Each operation of the molecular symmetry group of a rigid symmetric top changes the Euler angles in the same way as a rotation of the molecule-fixed axes, its *equivalent rotation*. This is either a rotation through $\beta$ about the figure axis $z$ or a half turn about an axis in the $xy$ plane at an angle $\alpha$ from $x$. The rotational functions transform as

$$\hat R_z(\beta)\,|J,k,m\rangle=e^{ik\beta}\,|J,k,m\rangle, \tag{1}$$

$$\hat R_\alpha(\pi)\,|J,k,m\rangle=(-1)^J e^{-2ik\alpha}\,|J,-k,m\rangle, \tag{2}$$

and the traces of these transformations give the symmetry labels of the levels.

### At "rigid symmetric top": the premises

Positions are measured from the centre of mass of the nuclei. Nucleus $i$ has mass $M_i$ and a constant reference position $\mathbf a_i$, given by its components along right-handed molecule-fixed axes $x,y,z$. The reference structure is not linear, and its principal moments of inertia obey $I_x=I_y\ne I_z$. Electron spin is left out, so $J$ is an integer. The wavefunction is taken to be a product of a rotational, a vibronic and a nuclear-spin function.

Rotations turn vectors in the right-handed sense:

$$Q_z(\beta)=\begin{pmatrix}\cos\beta&-\sin\beta&0\\ \sin\beta&\cos\beta&0\\0&0&1\end{pmatrix},\qquad Q_y(\theta)=\begin{pmatrix}\cos\theta&0&\sin\theta\\0&1&0\\-\sin\theta&0&\cos\theta\end{pmatrix}.$$

The Euler angles are defined by

$$S=Q_z(\phi)\,Q_y(\theta)\,Q_z(\chi), \tag{3}$$

where the columns of $S$ are the space-fixed components of the three molecule-fixed unit vectors. The space-fixed position of a nucleus is $\mathbf R_i=S(\mathbf a_i+\mathbf d_i)$, and that of an electron is $\mathbf r=S\boldsymbol\rho$. The vibronic function depends on the displacements $\mathbf d_i$ and the electron coordinates $\boldsymbol\rho$. The displacements obey the Eckart conditions

$$\sum_i M_i\,\mathbf d_i=0,\qquad \sum_i M_i\,\mathbf a_i\times\mathbf d_i=0, \tag{4}$$

and are assumed small enough for these conditions to fix $S$ uniquely.

### At "operation": what acts on what

An operation $O=(p,\epsilon)$ consists of a permutation $p$ of identical nuclei and a sign $\epsilon$. The sign is $-1$ if the operation includes the inversion $E^*$ of all nuclear and electronic positions, which is marked by a star, and $+1$ otherwise. The cycle $(123)$ means $p(1)=2$, $p(2)=3$, $p(3)=1$. The action on a wavefunction is defined by

$$(\hat O\Psi)(\mathbf R_1,\mathbf R_2,\dots;\mathbf r)=\Psi(\epsilon\mathbf R_{p(1)},\epsilon\mathbf R_{p(2)},\dots;\epsilon\mathbf r). \tag{5}$$

Nuclear spin variables are permuted together with the positions and are unaffected by the star. Applying (5) twice shows that $\hat O_1\hat O_2$ puts $\epsilon_1\epsilon_2\mathbf R_{p_1(p_2(i))}$ in the place of $\mathbf R_i$. The operators therefore multiply as the permutations do, with the right-hand factor acting first.

### At "equivalent rotation": how to find it

The molecular symmetry group of the rigid molecule is the set of operations for which a proper rotation $Q$ exists with

$$Q\,\mathbf a_i=\epsilon\,\mathbf a_{p(i)}\quad\text{for all } i. \tag{6}$$

Any other operation leads to a renumbered or inverted copy of the structure that no rotation reaches. We assume that such copies do not overlap and that there is no tunnelling between them.

The matrix $Q$ in (6) is the equivalent rotation. It is unique, because a non-linear structure contains two non-parallel vectors $\mathbf a_i$, and their images also fix the image of their cross product under a proper rotation. Using (6) twice gives $Q_1Q_2\mathbf a_i=\epsilon_1\epsilon_2\mathbf a_{p_1(p_2(i))}$, so the equivalent rotation of a product is the product of the equivalent rotations.

The matrix $G=\epsilon Q$ is orthogonal and sends $\mathbf a_i$ to $\mathbf a_{p(i)}$, so it belongs to the point group of the structure. Conversely, a point-group element $G$ defines $p$, $\epsilon=\det G$ and

$$Q=(\det G)\,G. \tag{7}$$

The two groups are thus isomorphic, and the suffix (M) marks the permutation-inversion version. Equation (7) makes a proper rotation its own equivalent rotation. A reflection $G=1-2\mathbf n\mathbf n^{\mathsf T}$ gives $Q=2\mathbf n\mathbf n^{\mathsf T}-1$, the half turn about the unit *normal* $\mathbf n$ of the mirror plane. The point-group inversion $G=-1$ gives the identity.

### At "changes the Euler angles": why vibration does not alter the rule

The new nuclear positions in (5) can be rewritten with (6):

$$\epsilon\mathbf R_{p(i)}=S\left(\epsilon\mathbf a_{p(i)}+\epsilon\mathbf d_{p(i)}\right)=SQ\left(\mathbf a_i+\epsilon Q^{-1}\mathbf d_{p(i)}\right).$$

Together with $\epsilon\mathbf r=SQ(\epsilon Q^{-1}\boldsymbol\rho)$, this has the original form with

$$S'=SQ,\qquad \mathbf d_i'=G^{-1}\mathbf d_{p(i)},\qquad \boldsymbol\rho'=G^{-1}\boldsymbol\rho. \tag{8}$$

For $S'$ to be the new orientation, the $\mathbf d_i'$ must obey (4). The first condition holds because $M_{p(i)}=M_i$. For the second, write $\mathbf a_i=\epsilon Q^{-1}\mathbf a_{p(i)}$ and use the fact that a proper rotation can be taken out of a cross product:

$$\sum_i M_i\,\mathbf a_i\times\mathbf d_i'=\epsilon^2Q^{-1}\sum_i M_{p(i)}\,\mathbf a_{p(i)}\times\mathbf d_{p(i)}=0.$$

The operation therefore acts separately on the two sets of variables: through $G$ on the vibronic ones and through $Q$ on the orientation. On a rotational function it acts as

$$(\hat R\psi)(S)=\psi(SQ). \tag{9}$$

A rotation of the whole molecule in space multiplies $S$ from the left. Left and right multiplications commute, so (9) commutes with the space-fixed components of the angular momentum. This is why $J$ and $m$ are the same on both sides of (1) and (2).

### At "either … or": why there is no third kind

The inertia tensor is $\mathsf I=\sum_iM_i(a_i^2\,1-\mathbf a_i\mathbf a_i^{\mathsf T})$. By (6), forming $Q\mathsf IQ^{\mathsf T}$ reorders the terms of this sum, so $Q$ commutes with $\mathsf I$. The eigenvalue $I_z$ is not degenerate, and hence $Q$ sends the unit vector along $z$ to itself or to its negative.

In the first case $Q=Q_z(\beta)$. In the second case $\det Q=1$ requires the $xy$ block of $Q$ to have determinant $-1$. That block is then a reflection of the plane, which keeps one line and reverses the line perpendicular to it. Since $z$ is reversed too, $Q$ is a half turn about the line that is kept. We call it $Q_\alpha$, with $\alpha$ measured from $x$ towards $y$.

Thus $Q_\alpha=Q_z(\alpha)Q_0Q_z(-\alpha)$, where $Q_0=\mathrm{diag}(1,-1,-1)=Q_y(\pi)Q_z(\pi)$. A half turn that reverses $z$ also reverses the sense of rotation about $z$, so $Q_z(\gamma)Q_0=Q_0Q_z(-\gamma)$. This gives three equal forms:

$$Q_\alpha=Q_z(2\alpha)\,Q_0=Q_0\,Q_z(-2\alpha)=Q_y(\pi)\,Q_z(\pi-2\alpha). \tag{10}$$

### At $|J,k,m\rangle$: the phases must be fixed first

Let $j_x,j_y,j_z$ be the angular momentum matrices for the value $J$, in units of $\hbar$. Their basis vectors $|k\rangle$ obey $j_z|k\rangle=k|k\rangle$ and the Condon–Shortley convention

$$j_\pm|k\rangle=\sqrt{J(J+1)-k(k\pm1)}\;|k\pm1\rangle,\qquad j_\pm=j_x\pm ij_y.$$

Wigner's matrices $D^J(S)=e^{-i\phi j_z}e^{-i\theta j_y}e^{-i\chi j_z}$ form a representation of the rotation group, so $D^J(SQ)=D^J(S)D^J(Q)$. The eigenfunctions of the rigid symmetric top are their complex conjugates, and we fix the phases by

$$|J,k,m\rangle=N_J\,D^J_{mk}(S)^*=N_J\,e^{im\phi}\,d^J_{mk}(\theta)\,e^{ik\chi}. \tag{11}$$

Here $N_J=\sqrt{(2{J}+1)/8\pi^2}$, and $d^J(\theta)=e^{-i\theta j_y}$ is a real matrix. The numbers $m$ and $k$ are the projections of the angular momentum on the space-fixed polar axis and on the figure axis. With $K=|k|$, the energy divided by $hc$ is

$$F(J,K)=BJ(J+1)+(C-B)K^2,\qquad B=\frac{h}{8\pi^2cI_x},\quad C=\frac{h}{8\pi^2cI_z}. \tag{12}$$

Inserting (11) in (9) and using the product rule for $D^J$ gives

$$\hat R\,|J,k,m\rangle=\sum_{k'}D^J_{k'k}(Q)^*\,|J,k',m\rangle. \tag{13}$$

### At $e^{ik\beta}$: the first formula

For $Q=Q_z(\beta)$ the matrix is diagonal, $D^J_{k'k}=e^{-ik\beta}\delta_{k'k}$. The complex conjugation in (13) turns this into $e^{ik\beta}$, which proves (1). In terms of angles, (3) shows that multiplication by $Q_z(\beta)$ from the right leaves $\phi$ and $\theta$ alone and replaces $\chi$ by $\chi+\beta$. The last factor of (11) then supplies the same phase.

### At $(-1)^J$: where the sign comes from

By (10), the half turn requires the matrix $U=e^{-i\pi j_y}$. A half turn about $y$ reverses $j_x$ and $j_z$ and keeps $j_y$, so

$$Uj_z=-j_zU,\qquad Uj_-=-j_+U.$$

The first relation shows that $U|k\rangle=c_k|-k\rangle$ for some number $c_k$. Apply the second relation to $|k\rangle$ with $k>-J$. The coefficients in $j_-|k\rangle$ and in $j_+|-k\rangle$ are both $\sqrt{J(J+1)-k(k-1)}$, so they cancel and leave $c_{k-1}=-c_k$.

One value now fixes all the others. For integer $J$ the vector $|0\rangle$ transforms as the spherical harmonic $Y_{J0}$, which is proportional to the Legendre polynomial $P_J(u)$, with $u$ the cosine of the polar angle. The half turn sends $u$ to $-u$, and $P_J(-u)=(-1)^JP_J(u)$. Hence $c_0=(-1)^J$ and

$$d^J_{k'k}(\pi)=(-1)^{J-k}\,\delta_{k',-k}. \tag{14}$$

The last form in (10) then gives

$$D^J_{k'k}(Q_\alpha)=(-1)^{J-k}e^{-ik(\pi-2\alpha)}\,\delta_{k',-k}=(-1)^Je^{2ik\alpha}\,\delta_{k',-k},$$

because $(-1)^{-k}e^{-ik\pi}=1$ for integer $k$. Taking the complex conjugate, as (13) demands, proves (2).

### At the half turn: the new Euler angles

Move $Q_y(\pi)$ to the left through $Q_z(\chi)$, which reverses $\chi$:

$$SQ_\alpha=Q_z(\phi)\,Q_y(\theta+\pi)\,Q_z(\pi-2\alpha-\chi).$$

The middle angle must be brought back into the range from $0$ to $\pi$. The identity $Q_y(\theta+\pi)=Q_z(\pi)Q_y(\pi-\theta)Q_z(\pi)$ does this and gives

$$(\phi,\theta,\chi)\;\to\;(\phi+\pi,\;\pi-\theta,\;2\pi-2\alpha-\chi). \tag{15}$$

For $J=1$ and $m=0$, equation (2) can be read off directly. The function with $k=0$ is proportional to $\cos\theta$ and changes sign under (15). Those with $k=\pm1$ are $\pm\sin\theta\,e^{\pm i\chi}$ times a common constant. Substitution turns $\sin\theta\,e^{i\chi}$ into $e^{-2i\alpha}\sin\theta\,e^{-i\chi}$, which is $-e^{-2i\alpha}$ times the function with $k=-1$.

### At $e^{-2ik\alpha}$: what depends on convention

The angles $\alpha$ and $\alpha+\pi$ describe the same axis, and the factor 2 in the exponent gives them the same phase. The sign of the exponent agrees with the group law. Two successive half turns give

$$\hat R_\alpha(\pi)\hat R_{\alpha'}(\pi)\,|J,k,m\rangle=e^{2ik(\alpha-\alpha')}\,|J,k,m\rangle,$$

since the second one to act meets a function with $-k$. By (10), $Q_\alpha Q_{\alpha'}=Q_z(2\alpha-2\alpha')$, for which (1) gives this same phase.

If each function (11) is multiplied by $e^{ik\gamma}$, equation (2) keeps its form with $\alpha$ replaced by $\alpha-\gamma$. This is the effect of turning the $x$ axis through $\gamma$. The phase in (2) therefore depends on the choice of axes and basis, whereas a trace is unchanged by a change of basis.

### At "traces": from the formulas to characters

Fix $J$ and $m$. By (12), the level $K=0$ has one function, and a level $K>0$ has the two functions $k=\pm K$. Equations (1) and (2) map each of these spaces into itself. For $K>0$ a rotation about $z$ is diagonal, with entries $e^{\pm iK\beta}$, while a half turn exchanges the two functions and has zeros on its diagonal. The characters $t$ are therefore:

| Level | $t$ for $\hat R_z(\beta)$ | $t$ for $\hat R_\alpha(\pi)$ |
|---|---|---|
| $K=0$ | $1$ | $(-1)^J$ |
| $K>0$ | $2\cos K\beta$ | $0$ |

If $e^{iK\beta}=\pm1$ for every rotation about $z$ in the group, these rotations act on the pair as multiples of the unit matrix. To reduce the pair, define

$$|J,K,m;\pm\rangle=\frac{|J,K,m\rangle\pm|J,-K,m\rangle}{\sqrt2}.$$

For any half turn whose factor $e^{2iK\alpha}$ is real, (2) gives

$$\hat R_\alpha(\pi)\,|J,K,m;\pm\rangle=\pm(-1)^J\cos(2\alpha K)\,|J,K,m;\pm\rangle. \tag{16}$$

### At "symmetry labels": the group $C_{3v}$(M)

Take a pyramidal top with identical nuclei 1, 2, 3 at the azimuths $0$, $2\pi/3$, $4\pi/3$ and the remaining nuclei on the $z$ axis. The three classes are represented by the identity $E$, by $(123)$ and by $(23)^*$, and they have 1, 2 and 3 members. By (6), $(123)$ has the equivalent rotation $Q_z(2\pi/3)$. The operation $(23)^*$ corresponds to reflection in the $xz$ plane, so by (7) its equivalent rotation is the half turn about $y$, with $\alpha=\pi/2$.

The irreducible characters on these classes are $(1,1,1)$ for $\mathrm A_1$, $(1,1,-1)$ for $\mathrm A_2$ and $(2,-1,0)$ for $\mathrm E$. The level $K=0$ has the characters $(1,1,(-1)^J)$, so it is $\mathrm A_1$ for even $J$ and $\mathrm A_2$ for odd $J$. A level $K>0$ has $(2,\,2\cos(2\pi K/3),\,0)$, and the orthogonality of characters gives the multiplicities

$$n_{\mathrm A_1}=n_{\mathrm A_2}=\frac13\left(1+2\cos\frac{2\pi K}{3}\right),\qquad n_{\mathrm E}=\frac23\left(1-\cos\frac{2\pi K}{3}\right).$$

The cosine is $1$ when 3 divides $K$ and $-1/2$ otherwise. The level is thus $\mathrm A_1+\mathrm A_2$ for $K=3,6,9,\dots$ and $\mathrm E$ for every other $K>0$. By (16) with $\alpha=\pi/2$, the $\mathrm A_1$ function is the combination with the sign $(-1)^{J+K}$.

### At "symmetry labels": parity and the group $D_{3h}$(M)

For $E^*$ itself, (6) reads $Q\mathbf a_i=-\mathbf a_i$. If three of the $\mathbf a_i$ are linearly independent, this forces $Q=-1$, which is not a proper rotation. So $E^*$ is not in the group of a rigid non-planar top.

In a planar structure the moment of inertia about the normal is the sum of the other two. The normal is therefore the figure axis, and $I_z=2I_x$. The rotation $Q_z(\pi)$ reverses every vector in the plane, so it solves (6), and (1) gives

$$\hat E^*\,|J,k,m\rangle=(-1)^K\,|J,k,m\rangle. \tag{17}$$

By (8), $E^*$ acts on the vibronic variables through $G=\mathrm{diag}(1,1,-1)$. The parity of the whole state is $(-1)^K$ times the sign of the vibronic function under this reflection.

The group $D_{3h}$(M) of the planar three-fold top is the direct product of the six permutations with $\{E,E^*\}$. A prime denotes positive parity and a double prime negative parity. The subscripts 1 and 2 denote the signs $+$ and $-$ under $(23)$, whose equivalent rotation is $Q_0$. The characters under the permutations are the three numbers found above, and (17) adds the primes:

| $K$ | Label |
|---|---|
| $0$ | $\mathrm A_1'$ for even $J$, $\mathrm A_2'$ for odd $J$ |
| $1,5,7,11,\dots$ | $\mathrm E''$ |
| $2,4,8,10,\dots$ | $\mathrm E'$ |
| $3,9,\dots$ | $\mathrm A_1''+\mathrm A_2''$ |
| $6,12,\dots$ | $\mathrm A_1'+\mathrm A_2'$ |

### At "symmetry labels": benzene in $D_{6h}$(M)

Model benzene as two concentric regular hexagons in the $xy$ plane, one of carbon nuclei and one of protons. The carbon and the proton numbered $i$ both lie at the azimuth $(i-1)\pi/3$. Each permutation symbol is understood to act on both sets together.

A rotation about $z$ adds $\beta$ to every azimuth, and a half turn sends the azimuth $\varphi$ to $2\alpha-\varphi$. This identifies the equivalent rotations of the twelve permutations, which form a group isomorphic to $D_6$. Adding a star multiplies the rotation by $Q_z(\pi)$. That adds $\pi$ to $\beta$ or, by (10), $\pi/2$ to $\alpha$.

| Permutation $P$ | Class size | Rotation for $P$ | Rotation for $P^*$ |
|---|---|---|---|
| $E$ | 1 | identity | $Q_z(\pi)$ |
| $(1 2 3 4 5 6)$ | 2 | $Q_z(\pi/3)$ | $Q_z(4\pi/3)$ |
| $(135)(246)$ | 2 | $Q_z(2\pi/3)$ | $Q_z(5\pi/3)$ |
| $(14)(25)(36)$ | 1 | $Q_z(\pi)$ | identity |
| $(26)(35)$ | 3 | $Q_0$ | $Q_{\pi/2}$ |
| $(14)(23)(56)$ | 3 | $Q_{\pi/2}$ | $Q_0$ |

The operation $(14)(25)(36)^*$ corresponds to the point-group inversion, and the subscripts g and u denote the signs $+$ and $-$ under it. Its equivalent rotation is the identity, so every rotational function is g. The parity is the sign under the different operation $E^*$, and by (17) it alternates with $K$.

In the order of the table, the one-dimensional characters of $D_6$ are $(1,\sigma,1,\sigma,\tau,\sigma\tau)$. The letters A and B stand for $\sigma=+1$ and $-1$. The subscripts 1 and 2 stand for $\tau=+1$ and $-1$, so they refer to the half turns about axes through nuclei. The two-dimensional characters are $(2,1,-1,-2,0,0)$ for $\mathrm E_1$ and $(2,-1,-1,2,0,0)$ for $\mathrm E_2$.

The level $K=0$ has $\sigma=1$ and $\tau=(-1)^J$. A level $K>0$ has the characters

$$\left(2,\;2\cos\frac{\pi K}{3},\;2\cos\frac{2\pi K}{3},\;2(-1)^K,\;0,\;0\right). \tag{18}$$

These repeat with period 6 in $K$, and comparison with the irreducible characters gives:

| $K$ | Label | Parity |
|---|---|---|
| $0$ | $\mathrm A_{1g}$ for even $J$, $\mathrm A_{2g}$ for odd $J$ | $+$ |
| $1,5,7,11,\dots$ | $\mathrm E_{1g}$ | $-$ |
| $2,4,8,10,\dots$ | $\mathrm E_{2g}$ | $+$ |
| $3,9,\dots$ | $\mathrm B_{1g}+\mathrm B_{2g}$ | $-$ |
| $6,12,\dots$ | $\mathrm A_{1g}+\mathrm A_{2g}$ | $+$ |

In the last two rows, (16) with $\alpha=0$ assigns the subscript 1 to the combination with the sign $(-1)^J$.

### At the benzene labels: how many states each one carries

Assume a totally symmetric vibronic function, carbon nuclei of spin 0 and protons of spin 1/2. The Pauli principle requires the total wavefunction to be multiplied by the sign $\mathrm{sgn}\,P$ of the proton permutation. It puts no condition on the parity. A permutation outside the group leads to another numbered copy of the structure, where the principle fixes the wavefunction without restricting it on the original copy.

The spin space is spanned by the product functions of the six proton spins. One of them is unchanged by $P$ if and only if the spin projections are equal within each cycle. The spin character $t_{\rm s}$ is therefore 2 raised to the number of cycles, with fixed protons counted as cycles. In the order of the classes, $t_{\rm s}=(64,2,4,8,16,8)$ and $\mathrm{sgn}\,P=(1,-1,1,-1,1,-1)$.

The statistical weight $w$, the number of allowed states for each $m$, is the trace of the projector onto the required sign:

$$w=\frac1{12}\sum_P \mathrm{sgn}(P)\;t_{\rm s}(P)\;t(P).$$

For a one-dimensional label this is

$$w=\frac{64-4\sigma+8-8\sigma+48\tau-24\sigma\tau}{12}=6-\sigma+4\tau-2\sigma\tau, \tag{19}$$

which gives 7, 3, 13 and 1 for $\mathrm A_{1g}$, $\mathrm A_{2g}$, $\mathrm B_{1g}$ and $\mathrm B_{2g}$. The level $K=0$ thus has $w_0=5+2(-1)^J$. For a whole level with $K>0$, the characters (18) give

$$w_K=\frac13\left[32-2\cos\frac{\pi K}{3}+4\cos\frac{2\pi K}{3}-4(-1)^K\right]. \tag{20}$$

### In numbers: the $J=6$ levels of the benzene model

Take assumed model radii of 1.4 Å for the carbon hexagon ($r_{\rm C}$) and 2.5 Å for the proton hexagon ($r_{\rm H}$). The given masses $M_{\rm C}$ and $M_{\rm H}$ are 12 amu and 1.008 amu. The squared sines of the six azimuths add up to 3, so

$$I_x=3\left(M_{\rm C}r_{\rm C}^2+M_{\rm H}r_{\rm H}^2\right),\qquad I_z=2I_x.$$

The model has $I_x$ = 1.49 × 10⁻⁴⁵ kg m², $B$ = 0.188 cm⁻¹ and $C=B/2$ = 0.0942 cm⁻¹. Equation (12) becomes $F=B[J(J+1)-K^2/2]$.

Assume thermal equilibrium among all states, including the different nuclear-spin states, at the temperature $T$ = 20 K. The factor $2{J}+1$ is common to the levels of one $J$, so the share of level $K$ in the population with $J=6$ is

$$f_K=\frac{w_K\,e^{-hcF(6,K)/k_{\rm B}T}}{\sum_{K'=0}^{6}w_{K'}\,e^{-hcF(6,K')/k_{\rm B}T}}.$$

| $K$ | Label | Parity | $w_K$ | $F$ (cm⁻¹) | $f_K$ (%) |
|---|---|---|---|---|---|
| 0 | $\mathrm A_{1g}$ | $+$ | 7 | 7.91 | 8.97 |
| 1 | $\mathrm E_{1g}$ | $-$ | 11 | 7.82 | 14.2 |
| 2 | $\mathrm E_{2g}$ | $+$ | 9 | 7.54 | 11.9 |
| 3 | $\mathrm B_{1g}+\mathrm B_{2g}$ | $-$ | 14 | 7.07 | 19.1 |
| 4 | $\mathrm E_{2g}$ | $+$ | 9 | 6.41 | 12.9 |
| 5 | $\mathrm E_{1g}$ | $-$ | 11 | 5.56 | 16.7 |
| 6 | $\mathrm A_{1g}+\mathrm A_{2g}$ | $+$ | 10 | 4.52 | 16.4 |

The level $K=6$ lies lowest, but at this temperature the weight of $K=3$ makes it the most populated of the seven. Since $J$ is even, its combination $|6,3,m;+\rangle$ is $\mathrm B_{1g}$ and its combination $|6,3,m;-\rangle$ is $\mathrm B_{2g}$. The two have the same energy in the model, and by (19) they hold 17.7 % and 1.36 % of the $J=6$ population.

The temperature decides whether energy or statistical weight prevails, as the plot of $f_K$ against $T$ shows for five of the seven levels with $J=6$ and $B$ = 0.188 cm⁻¹. The lowest level, $K=6$, holds the largest share below $T=hc[F(6,3)-F(6,6)]/[k_{\rm B}\ln(w_3/w_6)]$ = 10.9 K, and $K=3$ does so above it. At high temperature the shares approach the ratios of the weights, so the curves for $K=1$ and $K=5$ merge and $f_3$ tends to 19.7 %.

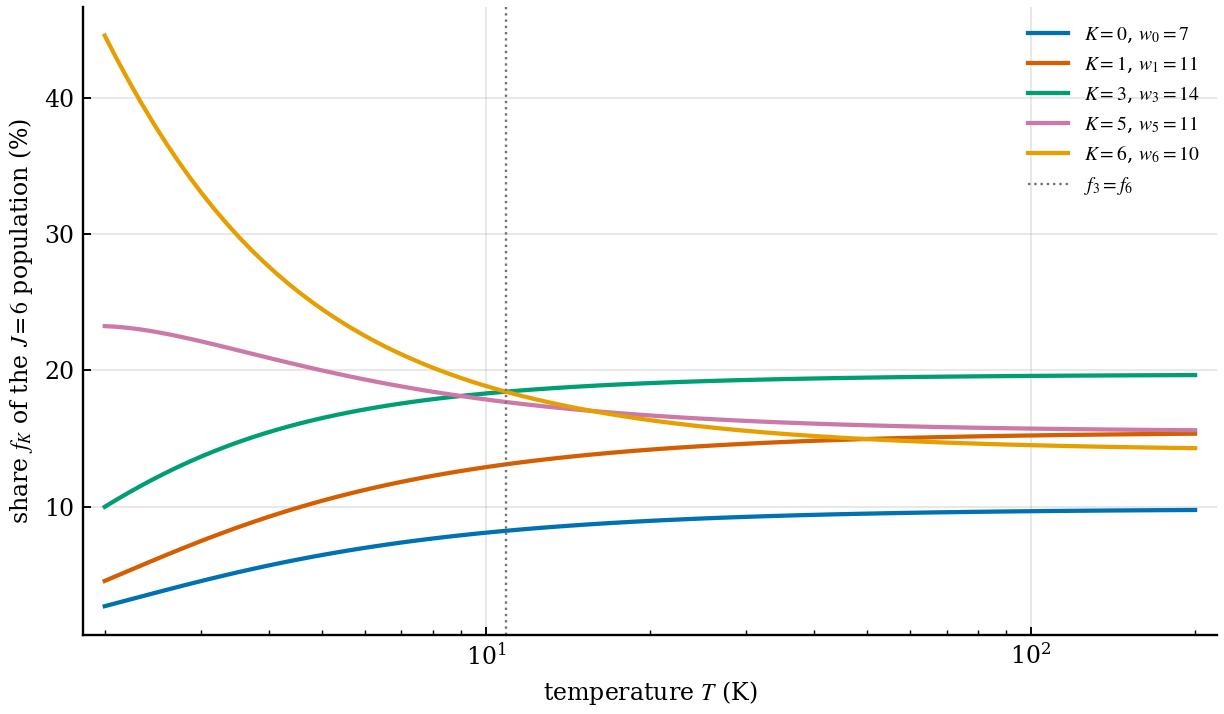

